Fang–Howard variational subband: working notes

1. Premises and conventions

I want the lowest subband of a heterojunction channel in closed form: its width, its mean distance from the interface and its energy. The semiconductor fills z > 0 and the barrier fills z < 0. These are the premises.

(a) The barrier is infinitely high, so the envelope function ψ(z) vanishes at z = 0 and for z < 0.

(b) The electrons have one isotropic effective mass m, one valley and two spin states. Their sheet density n is fixed, and all of them occupy one subband with the same real, normalised ψ.

(c) The interaction is treated in the Hartree approximation. Each electron sees the electrostatic potential of the charge averaged over the plane, with no exchange or correlation term.

(d) The semiconductor has a uniform absolute permittivity ε = ε_r ε₀. All other charges are fixed. Those lying beyond the electron layer amount to N_d negative elementary charges per area, and I represent them by a uniform field q N_d/ε throughout z > 0. Any remaining fixed charge lies at z ≤ 0.

Here q > 0 is the elementary charge, F is the electric field component along +z, and V is the potential energy of an electron, with V(0) = 0. Subband energies are therefore measured from the band edge on the semiconductor side of the interface. I use SI units.

The trial function has one free parameter b > 0, an inverse length:

ψ(z) = (b³/2)^(1/2) z exp(−bz/2), z > 0.

Every integral below reduces to

∫₀^∞ x^k e^(−ax) dx = k!/a^(k+1).

2. Norm, mean distance and kinetic energy

The norm is

∫₀^∞ ψ² dz = (b³/2)(2/b³) = 1.

The mean distance from the interface is

⟨z⟩ = (b³/2) ∫₀^∞ z³ e^(−bz) dz = (b³/2)(6/b⁴) = 3/b.

For the kinetic energy of motion along z I integrate by parts. The boundary term ψψ′ vanishes at z = 0 and at infinity, so

T = [ħ²/(2m)] ∫₀^∞ (ψ′)² dz.

With ψ′ = (b³/2)^(1/2) (1 − bz/2) exp(−bz/2),

∫₀^∞ (ψ′)² dz = (b³/2) ∫₀^∞ (1 − bz + b²z²/4) e^(−bz) dz
= (b³/2) [1/b − 1/b + 1/(2b)]
= b²/4.

Hence

T = ħ²b²/(8m).

3. The field from Gauss's law

Let S(z) be the fraction of the electrons that lie beyond z:

S(z) = ∫_z^∞ ψ(t)² dt = e^(−bz) (1 + bz + b²z²/2).

To verify the closed form I set x = bz and differentiate:

d/dx [e^(−x)(1 + x + x²/2)] = e^(−x)(1 + x − 1 − x − x²/2) = −(x²/2) e^(−x).

This is minus the density per unit x, and the closed form vanishes at infinity, as S must.

The electron charge beyond z is −q n S(z) per area. Gauss's law between z and a distant plane, where the field is q N_d/ε, gives

q N_d/ε − F(z) = −q n S(z)/ε,

and therefore

F(z) = (q/ε) [N_d + n S(z)].

The force on an electron is −qF, directed towards the interface. Since V′ = qF,

V′(z) = (q²/ε) [N_d + n S(z)].

Integrating from the interface,

V(z) = q²N_d z/ε + (q²n/ε) G(z),
G(z) = ∫₀^z S(t) dt = [3 − e^(−bz)(3 + 2bz + b²z²/2)]/b.

The closed form of G satisfies G(0) = 0. Its derivative is e^(−bz)[(3 + 2bz + b²z²/2) − (2 + bz)], which equals S.

4. The total energy and its factor one half

I take the electrostatic energy from the field itself, because this counts each pair of charges once. In z < 0 the field is set by the fixed charges and by the total electron charge. At fixed n it does not depend on b. In z > 0 I subtract the energy of the uniform field, which does not depend on b either. What remains per area is

(ε/2) ∫₀^∞ [F² − (qN_d/ε)²] dz
= (q²N_d n/ε) ∫₀^∞ S dz + (q²n²/2ε) ∫₀^∞ S² dz.

The first integral is the mean distance. By parts,

∫₀^∞ S dz = [zS]₀^∞ + ∫₀^∞ z ψ² dz = 3/b.

For the second I again use x = bz:

∫₀^∞ S² dz = (1/b) ∫₀^∞ e^(−2x) (1 + x + x²/2)² dx
= (1/b) ∫₀^∞ e^(−2x) (1 + 2x + 2x² + x³ + x⁴/4) dx
= (1/b) [1/2 + 1/2 + 1/2 + 3/8 + 3/16]
= 33/(16b).

The kinetic energy of motion in the plane depends on n and on the occupation of the in-plane states, but not on b. Dropping all terms independent of b and dividing by n, I obtain the energy per electron to be minimised:

u(b) = ħ²b²/(8m) + 3q²N_d/(εb) + 33q²n/(32εb).

The last term is half of the mean potential energy that one electron has in the field of all the electrons. That mean is

⟨V_s⟩ = (q²n/ε) ∫₀^∞ ψ² G dz = (q²n/ε) ∫₀^∞ S² dz = 33q²n/(16εb),

where the middle step is an integration by parts with ψ² = −S′ and G′ = S. The corresponding mean for the fixed charge is

⟨V_d⟩ = 3q²N_d/(εb),

and it enters u in full, because the charge that produces it is not part of the electron layer.

5. Minimisation

The condition u′(b) = 0 reads

ħ²b/(4m) − (q²/(εb²)) [3N_d + 33n/32] = 0.

Multiplying by 4mb²/ħ² and taking the factor 3 out of the bracket gives

b³ = (12mq²/(εħ²)) [N_d + 11n/32].

The function u has the form Ab² + B/b with A > 0 and B > 0. Its second derivative 2(A + B/b³) is positive for every b > 0, so this stationary point is the unique minimum.

Multiplying u′(b) = 0 by b gives a useful balance at the minimum:

2T = ⟨V_d⟩ + ½⟨V_s⟩.

6. The same condition from the one-electron equation

I can also hold the potential fixed and vary one electron in it. Let the potential V_b be generated by electrons with parameter b, and let the test electron have parameter c. Integration by parts gives its mean potential energy:

∫₀^∞ ψ_c² V_b dz = ∫₀^∞ V_b′ S_c dz = (q²/ε) ∫₀^∞ [N_d + n S_b] S_c dz.

I differentiate with respect to c at fixed b and then set c = b. The electron term becomes

(q²n/ε) ∫₀^∞ S_b (∂S_b/∂b) dz = (q²n/2ε) d/db ∫₀^∞ S_b² dz = −33q²n/(32εb²).

This is the electron term in u′(b). The kinetic term and the fixed-charge term agree as well. The self-consistent one-electron variation and the minimisation of the total energy therefore select the same b.

A different procedure would be to minimise T + ⟨V_d⟩ + ⟨V_s⟩ while b changes in the orbital and in the potential together. That replaces 11/32 by 11/16 in the formula for b³, because it counts the energy of each electron pair twice.

7. The subband energy

The subband energy is the expectation value of the one-electron Hamiltonian, so it contains the full ⟨V_s⟩:

E₀ = ħ²b²/(8m) + 3q²N_d/(εb) + 33q²n/(16εb).

To eliminate the charge constants I write N* = N_d + 11n/32. The condition for b then gives

q²/(εb) = ħ²b²/(12mN*),

and hence

E₀ = (ħ²b²/m) [1/8 + (N_d + 11n/16)/(4N*)].

For N_d = 0 the fraction in the bracket is (11/16)/(11/8) = 1/2. Therefore

E₀ = 5ħ²b²/(8m) for N_d = 0,
b³ = 33mq²n/(8εħ²) for N_d = 0.

The total energy provides an independent check. For N_d = 0 the balance of section 5 gives ½⟨V_s⟩ = 2T, so the minimum of u is 3T = 3ħ²b²/(8m). The energy per area nu varies as n^(5/3), because b² varies as n^(2/3). Its derivative with respect to n is

(5/3)(3ħ²b²/(8m)) = 5ħ²b²/(8m) = E₀.

So E₀ is the energy of adding an electron at the subband bottom. This also holds for N_d > 0. At the minimum the change of b contributes nothing to first order, and the explicit derivative of nu at fixed b turns ½⟨V_s⟩ into ⟨V_s⟩.

8. When one subband can hold all the electrons

Premise (b) puts every electron into one subband, and I have to check this against the filling. At zero temperature the two-dimensional density of states m/(πħ²), with both spins included, gives the Fermi energy

E_F = E₀ + πħ²n/m.

For N_d = 0 the potential levels off far from the interface at

V_∞ = 3q²n/(εb) = 8ħ²b²/(11m).

The second form follows from q²n/ε = 8ħ²b³/(33m). The distance from the subband bottom to this plateau is

V_∞ − E₀ = (8/11 − 5/8) ħ²b²/m = 9ħ²b²/(88m).

If E_F lies above V_∞, moving an electron from the Fermi edge to a widely spread state on the plateau lowers the total energy, and the single-subband state is not the ground state. The premise therefore requires πn ≤ 9b²/88. Inserting b³ = 33mq²n/(8εħ²) turns this into n ≤ n₁ with

n₁ = (9/(88π))³ [33mq²/(8εħ²)]².

This is a necessary condition for N_d = 0. With N_d > 0 the potential keeps rising and there is no plateau. The level to compare with E_F is then the second subband.

9. Illustration: a GaN channel

I take a wurtzite GaN channel with the interface normal along c and n = 10¹³ cm⁻². The static dielectric constant along c is ε_r = 10.4 (compiled value, Ioffe Institute, 300 K). The effective mass is an assumed parameter, m = 0.2 mₑ, and the occupation is taken at zero temperature. The results below belong to this model.

First I test N_d = 0. The bound of section 8 is n₁ = 1.22 × 10¹² cm⁻², which is below the given density. With no field from fixed charge, one subband cannot hold all these electrons in the ground state. I therefore include fixed negative charge beyond the channel, with an assumed N_d = 5 × 10¹² cm⁻².

The effective density in the width formula is

N* = N_d + 11n/32 = 8.44 × 10¹² cm⁻².

The variational parameter and the mean distance follow:

b = [12mq²N*/(εħ²)]^(1/3) = 1.67 nm⁻¹,
⟨z⟩ = 3/b = 1.80 nm.

The three parts of the subband energy are

T = 132 meV,
⟨V_d⟩ = 157 meV,
⟨V_s⟩ = 215 meV.

Their sum is

E₀ = 504 meV above the band edge at the interface.

The filling of the subband is

πħ²n/m = 120 meV,

which puts the Fermi energy at E_F = 624 meV.

It remains to locate the second subband. With x = bz and energies in units of ħ²b²/m, the one-electron equation in the potential of section 3 is

−½ φ″ + [N_d x + n g(x)] φ/(12N*) = e φ,
g(x) = 3 − e^(−x)(3 + 2x + x²/2).

I expand φ in the first ten of the functions f_k = x^k e^(−x/2)/k!, k ≥ 1, which vanish at the interface. The first of them is the Fang–Howard function up to its norm. With p = j + k and B_jk = (j + k)!/(j! k!), the integral of section 1 gives

∫₀^∞ f_j f_k dx = B_jk,
½ ∫₀^∞ f_j′ f_k′ dx = ½ B_(j−1)(k−1) − B_jk/8,
∫₀^∞ x f_j f_k dx = (p + 1) B_jk,
∫₀^∞ g f_j f_k dx = B_jk {3 − [p + 4 + (p + 1)(p + 2)/8]/2^(p+1)}.

These elements define a generalised matrix eigenvalue problem. Its two lowest levels change by less than one percent when the last two functions are left out. They are 490 meV and 736 meV. The first lies below the variational E₀, in the order that the variational principle requires. The second lies above E_F, so the second subband is empty at zero temperature and the single-subband premise is consistent with the computed filling.

The comparison of the second subband with the filling is drawn here on the potential energy V(z) of section 3, for n = 10¹³ cm⁻², N_d = 5 × 10¹² cm⁻², ε_r = 10.4 and m = 0.2 mₑ. The Fermi energy lies between the variational E₀ and the second level, 110 meV below the latter. Far from the interface V(z) keeps rising with the slope set by N_d, so there is no plateau.

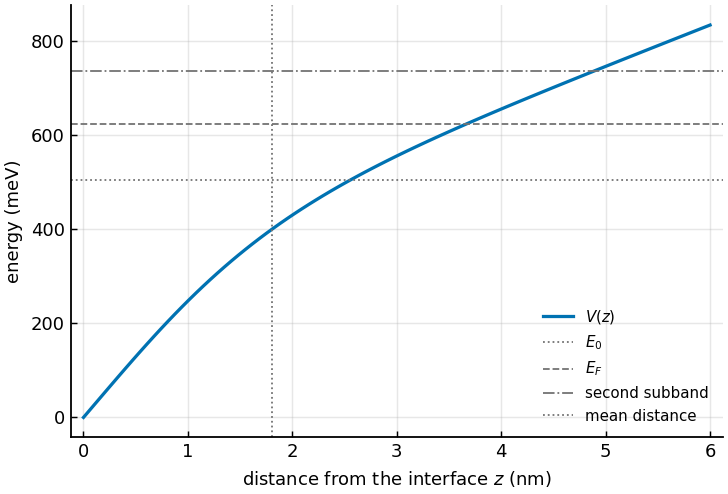

For this model channel the Fang–Howard subband therefore has its mean distance at 1.80 nm from the interface and its bottom at E₀ = 504 meV.